Loop energy and the Morrow exponent: office hours

Lecturer: The attempt on the board is wrong, so we label it that way before reading it. First, its premises. A model solder joint stands for aged SnAgCu. Its stress–strain loop is uniaxial, closed and rate-independent, with linear elasticity. We write σₐ for the stress amplitude, Δσ = 2σₐ for the full stress range, Δεₚ for the full plastic strain range, W for the energy dissipated per volume and cycle, and N for the cycles to failure.

Cyclic curve: Δεₚ/2 = (σₐ/K′)^(1/n′), with 0 < n′ < 1.
Masing scaling: each branch, measured from its reversal tip, is the cyclic curve doubled in both stress and strain.
Coffin–Manson law: Δεₚ = C N^c, with c < 0.

The assumed parameters are K′ = 60 MPa for the softened curve, n′ = 0.15, C = 0.4 and c = −0.6. The given range is Δεₚ = 0.01.

WRONG ATTEMPT

Student: Here is what I did.

(1) σₐ = K′(Δεₚ/2)^n′ = 27.1 MPa.
(2) W = [(1 − n′)/(1 + n′)] σₐ Δεₚ = 0.200 MJ/m³.
(3) Your energy–life law is W = A N^(c(1+n′)), with A = 2^(1−n′) [(1 − n′)/(1 + n′)] K′ C^(1+n′). Inverting it gives N = 1280 cycles.

END OF WRONG ATTEMPT

THE SYMPTOM

Lecturer: Put the same Δεₚ straight into the Coffin–Manson law.

Student: N = (Δεₚ/C)^(1/c) = 468 cycles. That's a different life for the same joint. But perhaps your A is off. And the solder has softened, so a low W is what I'd expect.

Lecturer: Softening can't explain it. Suppose K′ was 80 MPa before ageing, also an assumed value. At fixed Δεₚ and n′, softening multiplies both Δσ and W by 0.750. The ratio W/(Δσ Δεₚ) stays put, and that ratio is where your trouble lies.

Student: Can you show that without using A?

Lecturer: Let n′ tend to zero. The stress on each branch becomes flat, and the loop becomes a rectangle of height Δσ and width Δεₚ. What is its area?

Student: Δσ Δεₚ. My line (2) gives σₐ Δεₚ, which is half the rectangle.

THE FAULTY LINE

Lecturer: So line (2) is at fault. It multiplies a stress amplitude by a full plastic strain range. The prefactor (1 − n′)/(1 + n′) belongs to the product of two full ranges.

Student: Why should I believe that prefactor away from the flat limit?

THE MENDED DERIVATION

Lecturer: Because we can integrate the loop. Measure stress s and plastic strain e from the lower tip. Masing scaling says that s/2 and e/2 obey the cyclic curve, so the rising branch is

s/2 = K′(e/2)^n′.

At the upper tip, Δσ/2 = K′(Δεₚ/2)^n′. The area under the rising branch is

J = ∫₀^Δεₚ s de = Δσ Δεₚ/(1 + n′).

Student: And the falling branch?

Lecturer: It is the rising branch turned by half a revolution about the loop's centre. The area between it and the top stress level is therefore also J, which leaves Δσ Δεₚ − J beneath it. Subtract:

W = J − (Δσ Δεₚ − J) = [2/(1 + n′) − 1] Δσ Δεₚ = [(1 − n′)/(1 + n′)] Δσ Δεₚ.

Student: You integrated over plastic strain alone. Where did the elastic strain go?

Lecturer: With Young's modulus E, it contributes ∮ σ dσ/E, which vanishes on a closed loop.

Student: Then the life law?

Lecturer: Insert Δσ/2 = K′(Δεₚ/2)^n′:

W = 2^(1−n′) [(1 − n′)/(1 + n′)] K′ Δεₚ^(1+n′).

Now insert Δεₚ = C N^c:

W = A N^(c(1+n′)), with the A you used in line (3).

The Morrow energy exponent is c(1 + n′) = −0.690 for this model.

THE SIZE OF THE ERROR

Student: With the full range Δσ = 54.2 MPa, I get W = 0.401 MJ/m³. The energy law then returns N = 468 cycles, in agreement with Coffin–Manson. So I lost a factor of 2 in energy. Does the life also change by that factor?

Lecturer: No. Inverting the power law gives

N(wrong)/N(right) = (1/2)^(1/(c(1+n′))) = 2^(−1/(c(1+n′))) = 2.73.

Your energy was 50% too low, and your life was 173% too long. K′ cancels from both ratios, so softening at fixed n′ and c leaves these errors unchanged.

Your value of W meets the lower line at the right life, 468 cycles, but the upper line only at 1280 cycles, which is the life you read off. The lines show the loop energy against the life on logarithmic axes, the upper one computed correctly with Δσ and the lower one with σₐ in its place; they are parallel. Held fixed are K′ = 60 MPa, n′ = 0.15, C = 0.4 and c = −0.6.

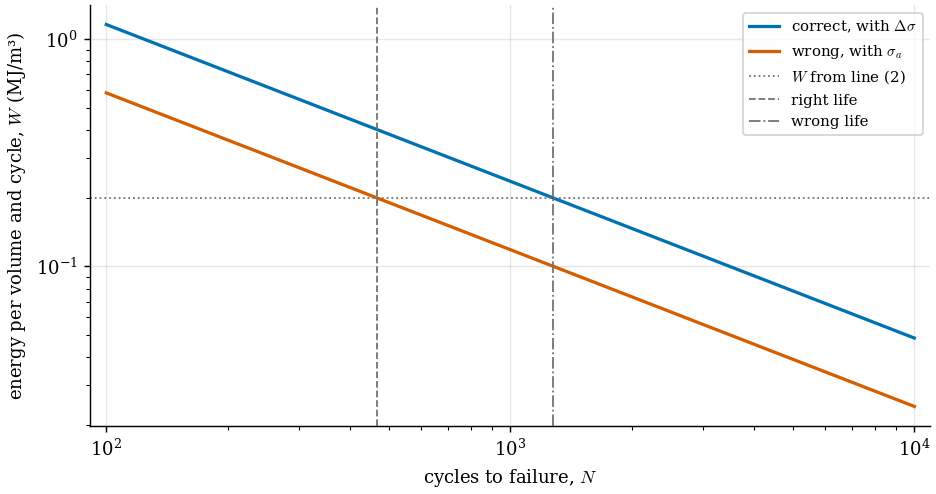

Student: What if I had built A with σₐ as well? Then the factor would cancel.

Lecturer: It would cancel from the life, but both W and A would still be half their proper values. The exponent survives either way, because a constant factor drops out of d ln W/d ln N = c(1 + n′). A correct exponent therefore does not vouch for the loop energy; the rectangle test does expose the missing factor.